# Refreezing time of a heat store through an external resistance

I want the time $t_f$ that a molten layer at its melting point needs to freeze completely when one face is cooled through a thermal resistance. The result I derive is

$$t_f \simeq t_0=\frac{\rho L}{\Delta T}\left(\frac{s^2}{2k}+r\,s\right),$$

in the limit of small Stefan number. I also derive a two-sided bound on $t_f$, which turns "small Stefan number" into a definite error statement.

## Premises and conventions

The layer occupies $0<x<s$, and heat leaves through the face $x=0$. My premises are these.

1. The problem is one-dimensional. Heat moves by conduction along $x$.
2. The material melts and freezes at one sharp temperature $T_m$, without supercooling. Solid and liquid have the same density $\rho$, so the layer keeps its thickness.
3. The solid has constant conductivity $k$ and constant specific heat $c$. The latent heat per unit mass is $L$.
4. At $t=0$ the whole layer is liquid at $T_m$.
5. The face $x=s$ is insulated.
6. The face $x=0$ is connected to a sink at the constant temperature $T_m-\Delta T$, with $\Delta T>0$, through a constant area-specific resistance $r>0$ (temperature difference divided by heat flux). This resistance stores no heat.
7. The resulting freezing problem has a classical solution until the layer is solid: the temperature is continuous, and it is smooth enough for $t>0$ for the derivatives below to exist up to the boundaries.

Let $X(t)$ be the thickness of solid, with $X(0)=0$. The solid fills $0<x<X$. The liquid stays at $T_m$: this uniform temperature satisfies the heat equation, the initial condition, the insulated-face condition and the condition at the front.

I work with the temperature deficit $\theta(x,t)=T_m-T(x,t)$ in the solid. Subscripts $x$ and $t$ denote partial derivatives, and a dot denotes a time derivative. The Stefan number is

$$\mathrm{St}=\frac{c\,\Delta T}{L}.$$

## The equations

Conduction in the solid gives

$$\rho c\,\theta_t=k\,\theta_{xx},\qquad 0<x<X(t). \tag{1}$$

The front is at the melting point, so

$$\theta(X,t)=0. \tag{2}$$

The heat flux directed toward the cold face is $kT_x=-k\theta_x$. No heat arrives at the front from the isothermal liquid, so this flux at $x=X$ is supplied by the latent heat released there:

$$\rho L\,\dot X=-k\,\theta_x(X,t). \tag{3}$$

At the cold face, the same flux must pass through the resistance. The face is at $T_m-\theta(0,t)$ and the sink is at $T_m-\Delta T$, hence

$$-k\,\theta_x(0,t)=\frac{\Delta T-\theta(0,t)}{r}. \tag{4}$$

## The front does not retreat

I first show that $\theta\ge 0$. By the weak maximum principle for the heat equation, the minimum of $\theta$ over the solid region up to any chosen time is attained at $x=0$, at $x=X$ or at the starting point. On the front and at the starting point $\theta=0$. A negative minimum would therefore sit at $x=0$ at some positive time. There, equation (4) would give $-k\theta_x=(\Delta T-\theta)/r>0$, so $\theta_x<0$. Then $\theta$ would be still lower just inside the solid, which contradicts the minimum. Hence $\theta\ge0$.

Since $\theta\ge0$ behind the front and $\theta=0$ on it, $\theta_x(X,t)\le0$. Equation (3) then gives $\dot X\ge0$.

## A weighted heat balance

An ordinary energy balance would contain the unknown flux at the cold face. I remove that unknown by weighting the heat equation with the resistance between position $x$ and the sink,

$$w(x)=r+\frac{x}{k}.$$

Define the weighted sensible heat

$$M(t)=\int_0^{X(t)}\rho c\,\theta(x,t)\,w(x)\,dx.$$

When I differentiate $M$, the moving upper limit contributes $\rho c\,\theta(X,t)\,w(X)\,\dot X$, which vanishes by (2). Using (1) in the remaining term and integrating by parts with $w'=1/k$,

$$\dot M=\int_0^X k\,\theta_{xx}\,w\,dx
=k\theta_x(X,t)\,w(X)-k\theta_x(0,t)\,r-\int_0^X\theta_x\,dx.$$

Each piece is now known or cancels:

- By (3), the first term is $-\rho L\,\dot X\,(r+X/k)$.
- By (4), the second term is $\Delta T-\theta(0,t)$.
- By (2), the last term, with its minus sign, is $-\theta(X,t)+\theta(0,t)=\theta(0,t)$.

The unknown face deficit $\theta(0,t)$ cancels, leaving

$$\dot M=\Delta T-\rho L\left(r+\frac{X}{k}\right)\dot X. \tag{5}$$

At the start $X=0$ and $M=0$. Integrating (5) in time, and using $X\dot X=\tfrac12\,d(X^2)/dt$, I obtain

$$\Delta T\,t=\rho L\left(rX+\frac{X^2}{2k}\right)+M(t). \tag{6}$$

This is an identity for the full problem. No small-Stefan-number approximation has entered. The first term on the right is the latent contribution. The second is the contribution from cooling the solid below its melting point.

At the end of freezing, $X=s$, and (6) becomes

$$t_f=t_0+\frac{M(t_f)}{\Delta T}. \tag{7}$$

Since $\theta\ge0$ implies $M\ge0$, I already have $t_f\ge t_0$. What remains is an upper bound on $M$.

## Bounding the sensible heat

For a solid of thickness $X$ with a steady temperature profile, the deficit is linear in $x$. With the boundary conditions (2) and (4), it is

$$\varphi(x,t)=\Delta T\,\frac{X(t)-x}{X(t)+kr}. \tag{8}$$

It vanishes at $x=X$. At $x=0$, both sides of (4) equal $k\Delta T/(X+kr)$, so that condition also holds.

I claim that the true deficit satisfies $\theta\le\varphi$. Here $X(t)$ is the true front position. The time derivative of the comparison profile is

$$\varphi_t=\Delta T\,\dot X\,\frac{kr+x}{(X+kr)^2}\ge0,$$

because $\dot X\ge0$. Also $\varphi_{xx}=0$. The difference $v=\theta-\varphi$ therefore obeys

$$\rho c\,v_t-k\,v_{xx}=-\rho c\,\varphi_t\le0.$$

The weak maximum principle puts the maximum of $v$ at $x=0$, at $x=X$ or at the starting point. On the front $v=0$. At the starting point $v$ also tends to zero, since $\theta$ is continuous and $0\le\varphi\le\Delta T\,X/(X+kr)$.

Suppose $v$ had a positive maximum at $x=0$. Subtracting the two versions of (4) gives

$$v_x(0,t)=\frac{v(0,t)}{kr}>0.$$

Then $v$ would be larger just inside the solid, a contradiction. Thus $v\le0$, and

$$0\le\theta\le\varphi. \tag{9}$$

Now I insert this bound into $M$ at thickness $X$:

$$M\le\frac{\rho c\,\Delta T}{X+kr}\int_0^X(X-x)\left(r+\frac{x}{k}\right)dx
=\frac{\rho c\,\Delta T}{X+kr}\left(\frac{rX^2}{2}+\frac{X^3}{6k}\right). \tag{10}$$

I compare this with the latent term in (6), using the ratio of the solid's resistance to the external resistance,

$$b=\frac{X/k}{r}=\frac{X}{kr}.$$

Dividing (10) by $\rho L(rX+X^2/2k)$ gives

$$\frac{M}{\rho L(rX+X^2/2k)}\le \mathrm{St}\,g(b),\qquad
g(b)=\frac{b(b+3)}{3(b+1)(b+2)}. \tag{11}$$

Since $(b+1)(b+2)=b(b+3)+2$, the function satisfies $0<g(b)<1/3$ for every positive $b$.

## The freezing time

First I check that freezing finishes. Equations (6) and (11) give, as long as liquid remains,

$$rX+\frac{X^2}{2k}\ge\frac{\Delta T\,t}{\rho L\,(1+\mathrm{St}/3)}.$$

The right side grows without limit, whereas the left side is bounded while $X<s$. The front must therefore reach $s$ in a finite time.

At that time I set $X=s$ and $b=s/(kr)$. Equations (7) and (11) then yield

$$t_0\le t_f\le t_0\,[1+\mathrm{St}\,g(b)]<t_0\left(1+\frac{\mathrm{St}}{3}\right). \tag{12}$$

As $\mathrm{St}\to0$, both bounds give $t_f/t_0\to1$. This proves

$$\boxed{\,t_f\simeq\frac{\rho L}{\Delta T}\left(\frac{s^2}{2k}+rs\right)\qquad(\mathrm{St}\to0)\,}$$

Under the stated premises, the formula gives a lower bound on the freezing time, and its relative shortfall is bounded through (12).

## Reading the two terms

The same result can be written as

$$t_0=\frac{\rho L s}{\Delta T/(r+s/2k)}.$$

The numerator is the latent heat per unit area. With sensible heat neglected, the denominator is the mean heat flux over the time $t_0$. The layer thus enters this mean with half of its full conduction resistance, because the solid thickness grows from zero to $s$.

Dropping $\dot M$ from (5) gives the leading-order growth law

$$\rho L\,\dot X=\frac{\Delta T}{r+X/k}.$$

Its solution with $X(0)=0$ follows from the quadratic equation $X^2+2krX=2k\Delta T\,t/(\rho L)$. I take the nonnegative root:

$$X(t)=-kr+\sqrt{(kr)^2+\frac{2k\,\Delta T\,t}{\rho L}}. \tag{13}$$

The external term $rs$ is linear in thickness, and the internal term $s^2/(2k)$ is quadratic. Their ratio is $2kr/s=2/b$. Doubling the thickness therefore doubles the external part of the time and quadruples the internal part.

## Check of the heat balance on an explicit solution

I can test the weighted balance without assuming small Stefan number. Let $a=k/(\rho c)$, let the front move at constant speed $V$, and take

$$X=Vt,\qquad
\theta=\frac{L}{c}\left[e^{V(Vt-x)/a}-1\right].$$

This satisfies (1), since both $\theta_t$ and $a\theta_{xx}$ equal $(L/c)(V^2/a)e^{V(Vt-x)/a}$. It vanishes at the front, and $-k\theta_x(X,t)=kLV/(ca)=\rho LV$, as (3) requires.

To maintain this motion, the sink deficit must vary in time. Condition (4) fixes it as

$$D(t)=\frac{L}{c}\left(e^{V^2t/a}-1\right)+\rho LrV\,e^{V^2t/a}.$$

The derivation of (6) carries through with $\Delta T\,t$ replaced by $\int_0^tD(t')\,dt'$. Direct integration gives

$$\int_0^tD(t')\,dt'
=\frac{L}{c}\left[\frac{a}{V^2}\left(e^{V^2t/a}-1\right)-t\right]
+\frac{\rho Lra}{V}\left(e^{V^2t/a}-1\right).$$

Evaluating $\rho L(rX+X^2/2k)+M$ for the same $\theta$ gives this expression too. The check includes the external resistance, the latent heat and the sensible heat.

## Illustration: a salt-hydrate layer recharging overnight

I now apply the result to a model salt-hydrate layer in an outdoor electronics cabinet. During the day the layer has melted completely. At night it freezes through one face, and the electronics deliver no heat to its other face.

The layer is 10 mm thick, and the sink is 10 K below the melting point throughout a night of 10 h. The remaining values are assumed parameters of the model:

| Assumed parameter | Value |
|---|---:|
| Density $\rho$ | 1500 kg/m³ |
| Latent heat $L$ | 200 kJ/kg |
| Solid specific heat $c$ | 2000 J/(kg K) |
| Solid conductivity $k$ | 0.5 W/(m K) |
| External resistance $r$ | 0.1 m² K/W |

The two resistance terms are

$$\frac{s^2}{2k}\quad\text{and}\quad rs,$$

with values 1.00 × 10⁻⁴ m³ K/W and 0.00100 m³ K/W. Multiplying their sum by $\rho L/\Delta T$ gives

$t_0=$ 9.17 h.

The external resistance accounts for 90.9 percent of this time.

At what thickness does conduction through the solid overtake the external resistance in setting the freezing time? The plot shows $t_0$ and its two parts against $s$, with $\Delta T$ fixed at 10 K and the parameters of the table unchanged. The parts are equal at $s=2kr=$ 100 mm: much thinner layers follow the linear external part, and much thicker ones approach the quadratic internal part.

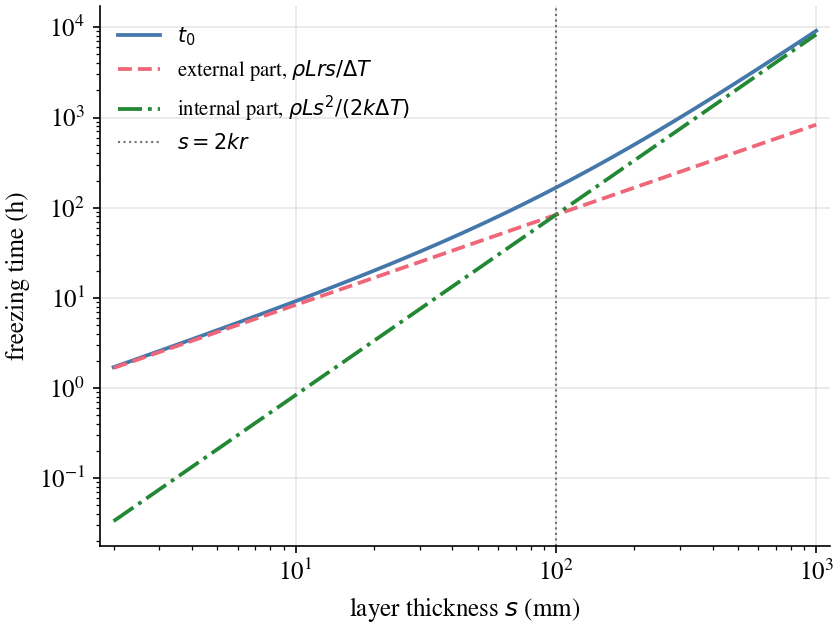

For the error bound, the Stefan number is 0.100 and the resistance ratio $b$ is 0.200. Equation (12) limits the increase above $t_0$ to 0.81 percent. The model's full freezing time therefore lies between 9.167 h and 9.241 h. The upper bound is shorter than the night, so the layer refreezes completely before the night ends.

I can also find a thickness that meets the night length with the simpler bound $t_f<t_0(1+\mathrm{St}/3)$. Setting the right side equal to the night length $t_n$ and solving for thickness gives

$$s_n=-kr+\sqrt{(kr)^2+\frac{2k\,\Delta T\,t_n}{\rho L(1+\mathrm{St}/3)}}.$$

For this model, $s_n=$ 10.5 mm. A layer of that thickness is guaranteed by the bound to refreeze within the night.